A dived level as a Fano resonance, and the charged vacuum

1. Premises

(i) A gapped graphene sheet is modelled by electrons of charge −e (e > 0) with the two-dimensional Dirac Hamiltonian

H = v_F(σ_x p_x + σ_y p_y) + Δσ_z − Ze²u(r)/(4πε₀κ).

Here the σ are Pauli matrices, p = −iħ∇, v_F is the band velocity, 2Δ the gap and κ the relative permittivity. A vacancy is represented by its effective charge Ze, cut off at a radius R: u = 1/r for r > R and u = 1/R for r ≤ R.

(ii) Spin does not enter H. The second valley has the complex-conjugate Hamiltonian, hence the same spectrum, and the centre does not mix the valleys. Each level therefore has g = 4 copies.

(iii) The electrons are independent and move in the given potential. The vacuum is the state with the lower continuum E < −Δ, the sea, filled and all other states empty. An empty sea state is a hole of charge +e and energy −E, the positron of this Dirac field.

(iv) Z is close to the critical value Z_c at which the lowest level reaches −Δ, and no other level has reached that edge. The position and width of the resonance are sought to leading order in Z − Z_c.

Until the numerical illustration, energies are measured in Δ, lengths (R included) in ℓ = ħv_F/Δ and times in ħ/Δ. With α the fine-structure constant,

H = σ·p + σ_z − βu,  β = Ze²/(4πε₀κħv_F) = Zαc/(κv_F).  (1)

We write ω = −E, so that the sea is ω > 1. A free hole has wave number k = √(ω² − 1) and speed v = dω/dk = k/ω, in units of v_F.

For half-integer angular momentum j, take the spinor components to be F(r)exp[i(j − 1/2)θ] and iG(r)exp[i(j + 1/2)θ], each divided by √(2πr). The norm is then ∫(|F|² + |G|²)dr. Using p_x ± ip_y = −i exp(±iθ)(∂_r ± (i/r)∂_θ), and a prime for d/dr, the eigenvalue equation becomes

F′ = jF/r + (ω − 1 − βu)G,
G′ = −jG/r − (ω + 1 − βu)F.  (2)

We follow the lowest level of the channel j = 1/2.

2. The level at the edge of the sea

Predict: when the level reaches ω = 1, does its wave function spread over the whole plane, or does it stay localised?

Put ω = 1, and take β > 1/2 and β > 2R. For r > R the first of equations (2) gives G = (F/2 − rF′)/β. Inserting this in the second gives

(r d/dr)²F = (2βr + 1/4 − β²)F.

With x = √(8βr) and ν = √(4β² − 1), this is the modified Bessel equation of order iν. Its decaying solution is the real function K(x) = ∫₀^∞ exp(−x cosh t) cos(νt) dt, so

F = NK,  G = N(K − x dK/dx)/(2β).  (3)

For r < R the potential is constant. The regular solution is F = A√r J₀(qr), G = A√r (qR/β)J₁(qr), with Bessel functions J₀, J₁ and q² = β(β − 2R)/R². Continuity of G/F at r = R requires

qR J₁(qR)/J₀(qR) = [1 − (x/K) dK/dx]/2  at x = √(8βR).  (4)

The smallest root of (4) is the critical coupling β_c. At large x, K ≈ √(π/(2x)) exp(−x), so G dominates F and

G ≈ (N/β_c)√(πx/8) exp(−x).  (5)

This tail is square integrable: the state stays localised. Continuity of F fixes A/N, and unit norm fixes N. Call the normalised state |b⟩.

3. One level coupled to a continuum

Predict: raise β slightly above β_c. Which matrix element moves the level, and which one lets it leak away?

Work with Ω = −H, whose eigenvalues are the ω. By (1), Ω = Ω_c + (β − β_c)u, where Ω_c|b⟩ = |b⟩. The diagonal element is

ω_b = ⟨b|Ω|b⟩ = 1 + s(β − β_c),  s = ∫u(F² + G²)dr,  (6)

with F and G those of |b⟩. Since s > 0, the level lies inside the sea for β > β_c. It has dived.

Let Π = 1 − |b⟩⟨b|, and diagonalise ΠΩΠ in the space orthogonal to |b⟩. This operator differs from Ω by terms built from the localised functions |b⟩ and u|b⟩, so it keeps the continuum ω > 1. Call its continuum states |ω⟩, with real radial functions and ⟨ω|ω₁⟩ = δ(ω − ω₁). Call its other states |n⟩. These are the remaining gap levels and the upper continuum, and we assume that their eigenvalues ω_n lie a finite distance below 1.

By construction Ω has no off-diagonal elements among all these states. What remains is their coupling to |b⟩. Orthogonality to |b⟩ removes the contribution of Ω_c, leaving

V(ω) = ⟨ω|Ω|b⟩ = (β − β_c)⟨ω|u|b⟩,  (7)

and likewise V_n = (β − β_c)⟨n|u|b⟩. A discrete state coupled in this way to a continuum is Fano's problem.

4. Solving Fano's problem

Expand an eigenstate of Ω with eigenvalue ω > 1 as

|Ψ⟩ = a|b⟩ + ∫dω₁ c(ω₁)|ω₁⟩ + Σ c_n|n⟩,

where Σ includes an integral over the upper continuum. Projecting Ω|Ψ⟩ = ω|Ψ⟩ on each basis state gives

(ω − ω_b)a = ∫dω₁ V(ω₁)c(ω₁) + Σ V_n c_n,
(ω − ω₁)c(ω₁) = V(ω₁)a,
(ω − ω_n)c_n = V_n a.

Predict: may the second equation simply be divided by ω − ω₁?

The factor vanishes at ω₁ = ω, so the quotient is fixed up to a multiple of a delta function. With P denoting the principal value,

c(ω₁) = aV(ω₁)[P/(ω − ω₁) + z δ(ω − ω₁)].

Inserting this and c_n in the first equation and cancelling a determines z:

z = [ω − ω_b − Λ(ω)]/V(ω)²,
Λ(ω) = P∫dω₁ V(ω₁)²/(ω − ω₁) + Σ V_n²/(ω − ω_n).  (8)

To find a, look at large r. There the lower component of |ω⟩ is B sin X, with amplitude B(ω) and phase X = kr + φ₀; the background phase φ₀ includes the Coulomb logarithm. In the principal-value integral put ω₁ = ω + y. At large r the region of small y decides the integral, and there the phase is X + yr/v. Of

sin(X + yr/v) = sin X cos(yr/v) + cos X sin(yr/v),

the first term is even in y and drops out against P/(−y). The second gives −π cos X, because the integral of sin(yr/v)/y over all y is π. The lower component of |Ψ⟩ thus tends to

aVB(z sin X − π cos X).

Delta-function normalisation is fixed by the asymptotic amplitude, which must again be B. Hence a²V²(z² + π²) = 1, or

a² = V²/[(ω − ω_b − Λ)² + π²V⁴].  (9)

Now add premise (v): V² changes little across the peak of (9), and Λ/(β − β_c)² and its derivative with respect to ω stay bounded as β → β_c. The shift Λ and its slope are then of second order and drop out at leading order. Equation (9) becomes the Lorentzian

a² = (Γ/2π)/[(ω − ω_r)² + Γ²/4],  (10)

with centre and full width at half maximum

ω_r = 1 + s(β − β_c),  Γ = 2πV(ω_r)².  (11)

In ordinary units the electron energy is E_r = −Δ[1 + s(β − β_c)], which falls linearly with Z − Z_c. The integral of (10) over ω is 1. The bound state has been shared out among the sea states near ω_r.

5. Phase shift and state counting

Predict: by how much does the scattering phase change across the peak, and what does that mean for the number of states?

Choose the overall sign of |Ψ⟩ so that aV < 0, and write its asymptotic form as B sin(X + φ_r). Comparison gives sin φ_r = −πaV and cos φ_r = zaV, so cot φ_r = −z/π. With (8) and (11),

φ_r = π/2 + arctan[2(ω − ω_r)/Γ].  (12)

The phase rises continuously by π as ω increases through the resonance, passing π/4 and 3π/4 at ω_r − Γ/2 and ω_r + Γ/2. It becomes a jump in the limit Γ → 0.

Enclose the system in a large disc of radius L. The boundary condition makes successive states differ by π in kL + φ₀ + φ_r. The resonance therefore adds the density of states

(1/π)dφ_r/dω = (Γ/2π)/[(ω − ω_r)² + Γ²/4],

which is (10) again. The sea has gained one state for each of the g copies.

The same distribution fixes the time dependence. For t > 0, close the contour in the upper half of the ω plane, around the pole at ω_r + iΓ/2:

⟨b|exp(−iHt)|b⟩ = ∫dω a² exp(iωt) = exp(iω_r t − Γt/2).  (13)

The probability of remaining in |b⟩ is exp(−Γt).

6. The width near threshold

Predict: V carries a factor β − β_c. Does Γ then grow as (β − β_c)², or does something else control it?

We obtain Γ from the escaping current. Define J = −2 Im(F*G). For the decaying solution, with ω = ω_r + iΓ/2, equations (2) give

J′ = Γ(|F|² + |G|²).

If the localised part has unit norm, the current that leaves it equals Γ. In evaluating this current we take ω = ω_r, with k ≪ 1. By (11), k² ≈ 2(β − β_c)s.

For r > R put W = ω + 1 − β/r. The second of equations (2) gives F = −(G′ + jG/r)/W, and the first becomes

G″ − (W′/W)(G′ + jG/r) + [k² − 2βω/r + (β² − j(j + 1))/r²]G = 0.

For r ≫ 1 drop the terms whose coefficients fall as 1/r² or faster, including those with W′ = β/r². What is left is

G″ = μ²G,  μ² = 2βω/r − k².  (14)

The centre that attracts electrons repels holes. Equation (14) describes a Coulomb barrier reaching out to the turning point r_t = 2βω/k². The substitution r = r_t sin²χ gives its full WKB exponent:

∫μ dr from 0 to r_t = 2k r_t ∫cos²χ dχ from 0 to π/2 = πη,
η = βω/k = β/v.  (15)

Since η ≫ 1 near threshold, we use the WKB solutions. Beyond r_t, with p = √(k² − 2βω/r), the outgoing wave is G = C p^(−1/2) exp(−i∫p dr). There F ≈ −G′/2, so J = −Im(G*G′) = |C|², which is positive as required. The connection formula at a linear turning point continues this wave into the barrier as

|G| = |C| μ^(−1/2) exp(πη − ∫₀^r μ dr₁).

Now choose r in the window 1 ≪ r ≪ k^(−4/3). The dropped 1/r² terms change the exponent by an amount of order r^(−1/2), and the k² term changes the integral from 0 to r by an amount of order k²r^(3/2). Both are small in this window. There μ ≈ 4β_c/x and the integral is approximately x, so

|G| ≈ |C| √(x/(4β_c)) exp(πη − x).

As β → β_c the inner solution tends to |b⟩, so this expression must equal the tail (5). The dependence on x is the same on both sides, and the coefficients give |C| = N√(π/(2β_c)) exp(−πη). Therefore

Γ = Γ₀ exp(−2πβ/v),  Γ₀ = πN²/(2β_c),  (16)

where v is the hole speed at ω_r. This is the Gamow factor. Because v ≈ √(2(β − β_c)s), the width vanishes faster than any power of β − β_c: the matrix element in (7) itself contains the tunnelling amplitude.

Since d(ω/k)/dω = −1/k³, the Gamow factor changes across one width by the fraction 2πβΓ/k³. This tends to zero at threshold, in agreement with the first part of premise (v).

7. The charged vacuum

Start just below β_c with the sea filled and all g copies of the level empty. Switch β suddenly to a value slightly above β_c, and let no electrons enter from outside.

Predict: what charge remains near the centre after a long time, and where is the compensating charge?

The one-particle evolution is unitary, so an empty orbital evolves by the same equation as a filled one. By (10), the empty orbital |b⟩ is now a packet of sea states. Each copy therefore contains one hole, with a Lorentzian energy distribution of centre ω_r and width Γ. The other empty orbitals acquire sea amplitudes of first order in β − β_c, hence probabilities of second order, which we drop.

By (13), |b⟩ is still empty at time t with probability exp(−Γt). Otherwise the hole has passed through the barrier and |b⟩ is occupied. Counted from the initial state, the mean localised charge is

Q(t) = −ge[1 − exp(−Γt)].  (17)

The outgoing holes carry −Q(t), so total charge is conserved. For Γt ≫ 1, g holes have left and all sea states around the centre are filled. By premise (iii) this is the vacuum. It has charge −ge, because its sea contains the extra state per copy counted in section 5. The Pauli principle forbids a further electron in these states, so the emission stops.

A twofold level thus releases two positrons and leaves −2e. With spin and valley degeneracy the sheet releases four holes and leaves −4e. If the level is filled before it dives, no hole is emitted, and its electrons become part of the same charged vacuum.

8. Numerical illustration: a supercharged vacancy

Take a model sheet with the assumed parameters Δ = 100 meV, v_F = 10⁶ m/s and κ = 4, and a vacancy with assumed radius R = 0.5 nm and assumed effective charge number Z = 1.8. All the results below belong to this model.

The length unit is ℓ = 6.582 nm, so R/ℓ = 0.0760. Equation (1) gives β = 0.9845. The root of (4) is β_c = 0.9747, corresponding to Z_c = 1.782, so the vacancy is supercritical. Normalising |b⟩ gives N² = 60.5 and a mean radius of 3.39 nm, and (6) gives s = 4.16.

Predict: is the width comparable with the depth of the level below the band edge?

By (11), to leading order the resonance lies 4.1 meV below the edge of the sea, which is also the kinetic energy of each emitted hole. The hole speed is 0.28 v_F, and the barrier extends to r_t = 160 nm, more than ten times the mean radius of the state.

In (16) the prefactor is Γ₀ = 9.8 eV and the exponent is 2πβ/v = 22.4. The leading-order width is Γ = 1.9 × 10⁻⁹ eV, less than a thousandth of the depth. The Gamow factor changes across it by the fraction 4.9 × 10⁻⁶.

An initially empty level therefore fills with the time constant ħ/Γ = 340 ns. Four holes leave, and the vacuum around the vacancy acquires the charge −4e.

The plot below shows the leading-order depth (11) and width (16) of the resonance against Z − Z_c on logarithmic axes, with Δ, v_F, κ and R held at their assumed values and the vacancy with Z = 1.8 marked. The depth is proportional to Z − Z_c and gives a straight line, while the width falls ever more steeply towards threshold, as the Coulomb barrier widens. The resonance stays narrow throughout this range, and a small change in Z changes the filling time ħ/Γ by orders of magnitude.

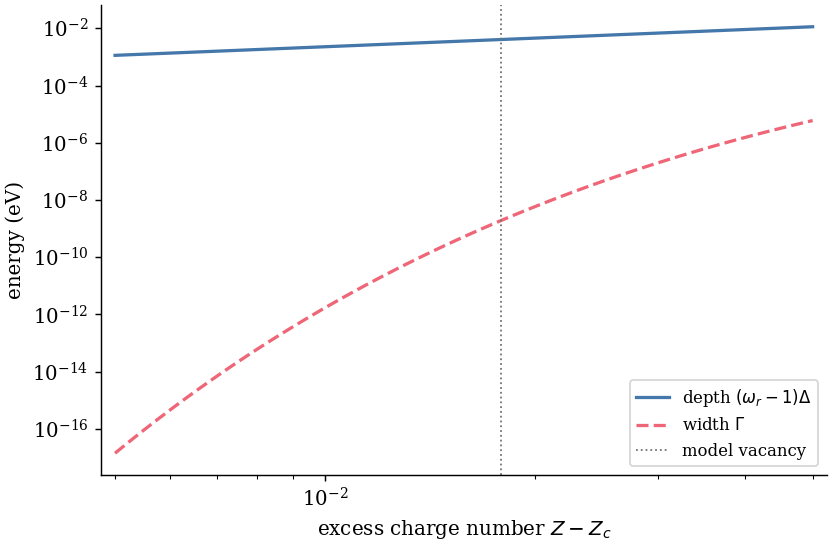

